## Trap depth from the retention slope of a tail cell

**Problem.** A model DRAM cell loses its critical charge $Q$ through one trap lying $E_t$ below the conduction band edge. Electron emission is assumed to limit the rate, so the retention time is

$$t=\frac{Q\,e^{E_t/kT}}{q\nu(1+G)},\qquad G=2\sqrt{3\pi}\,u\,e^{u^2},\qquad u=\frac{F}{F_0},\qquad F_0=\frac{\sqrt{24m(kT)^3}}{q\hbar}.$$

Here $G$ is the Hurkx tunnelling enhancement, $F$ the local field, $m$ the tunnelling mass, $q$ the elementary charge and $\nu$ the emission prefactor. Take $Q$, $\nu$, $E_t$, $m$ and $F$ independent of temperature. The apparent activation energy is $E_a=d\ln t/d(1/kT)$, so its zero-field value is $E_{a0}=E_t$.

Assume $m/m_e$ = 0.25, $E_t$ = 0.65 eV and a mean field of 0.7 MV/cm. A tail cell is identical except for a field 30 percent higher. At 360 K, $F_0$ = 0.485 MV/cm and the model gives:

| Cell | $u$ | $G$ | $E_a$ (eV) |
|---|---|---|---|
| At the mean field | 1.44 | 71.3 | 0.413 |
| Tail | 1.88 | 390 | 0.277 |

The tail cell's retention is shorter by a factor of 5.42. Recover its trap depth from its $E_a$.

### Wrong attempt

1. Taking logarithms, $\ln t=\text{const}-\ln(1+G)+E_t/kT$.
2. The field merely changes the prefactor, so the slope is the trap's distance from the band: $E_t=E_a$.
3. The tail trap therefore lies 0.277 eV below the band edge, 0.136 eV shallower than in the other cell. **This answer is wrong.**

### Symptom

With common $Q$ and $\nu$, and a larger $G$ in the tail cell, a trap shallower by $\Delta E$ would shorten retention by at least $e^{\Delta E/kT}$ = 80.7. The actual factor is 5.42.

Moreover, the same reasoning at 400 K puts the same trap at 0.335 eV, although $E_t$ is constant by premise.

### Faulty line

Line 2 treats $G$ as independent of temperature. Since $F_0\propto T^{3/2}$, $G$ falls on heating and contributes to the slope.

### Mended derivation

From line 1, using $d/d(1/kT)=-kT^2\,d/dT$,

$$E_a=E_{a0}+\frac{G}{1+G}\,kT^2\frac{d\ln G}{dT}.$$

At fixed field $du/dT=-3u/2T$, so

$$\frac{d\ln G}{dT}=\left(\frac1u+2u\right)\left(-\frac{3u}{2T}\right)=-\frac{3}{2T}-\frac{3u^2}{T}.$$

Hence

$$E_a=E_{a0}-\frac{G}{1+G}\left(\frac32kT+3kTu^2\right),$$

which gives the tabulated energies. For $G\gg1$,

$$\boxed{E_a=E_{a0}-\frac32kT-3kT\left(\frac{F}{F_0}\right)^2}$$

To interpret the last term, let an electron be excited to an energy $\varepsilon$ below the band edge and tunnel through the remaining triangular barrier. Its Boltzmann factor times its WKB transmission is proportional to

$$\exp\left[\frac{\varepsilon}{kT}-\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3q\hbar F}\right],$$

which peaks at $\varepsilon^*=3kTu^2$. This is the thermal energy saved on the dominant path. That path must start above the trap level, $\varepsilon^*<E_t$, which both cells satisfy.

For the tail cell, $3kT/2$ = 0.0465 eV and $\varepsilon^*$ = 0.328 eV, so the boxed result gives

$E_t=E_a+\tfrac32kT+\varepsilon^*$ = **0.651 eV**.

The excess of 0.96 meV over the assumed depth comes from replacing $G/(1+G)$ by 1.

### Size of the error

The wrong attempt places the model's tail trap 0.373 eV too close to the band, an error of 57 percent of its depth. The apparent difference of 0.136 eV between the cells is entirely a field effect: their traps are equally deep, but the higher field raises $\varepsilon^*\propto F^2$ by 69 percent.

The gap between $E_a$ and the true depth closes only at zero field and widens steadily with $F$, as the full result shows when plotted for fixed $E_t$ = 0.65 eV and $m/m_e$ = 0.25. At 360 K the two cells lie on one curve, in the range where the boxed form for $G\gg1$ is nearly exact. At 400 K the same trap gives a higher $E_a$ at both fields, still well below $E_t$.

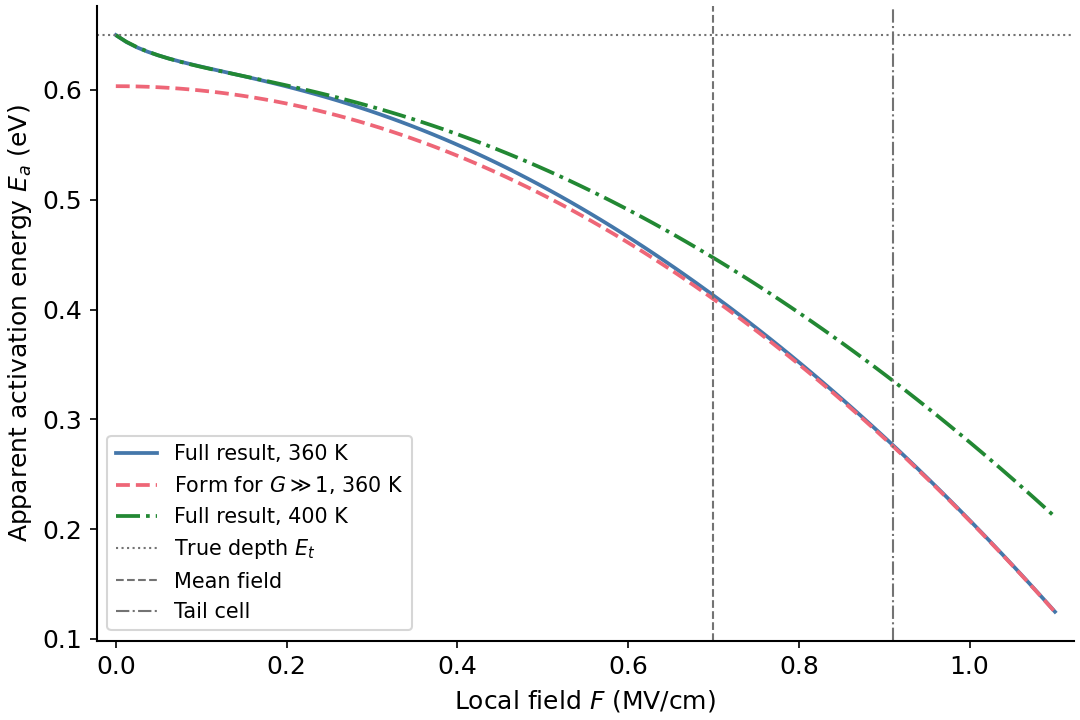

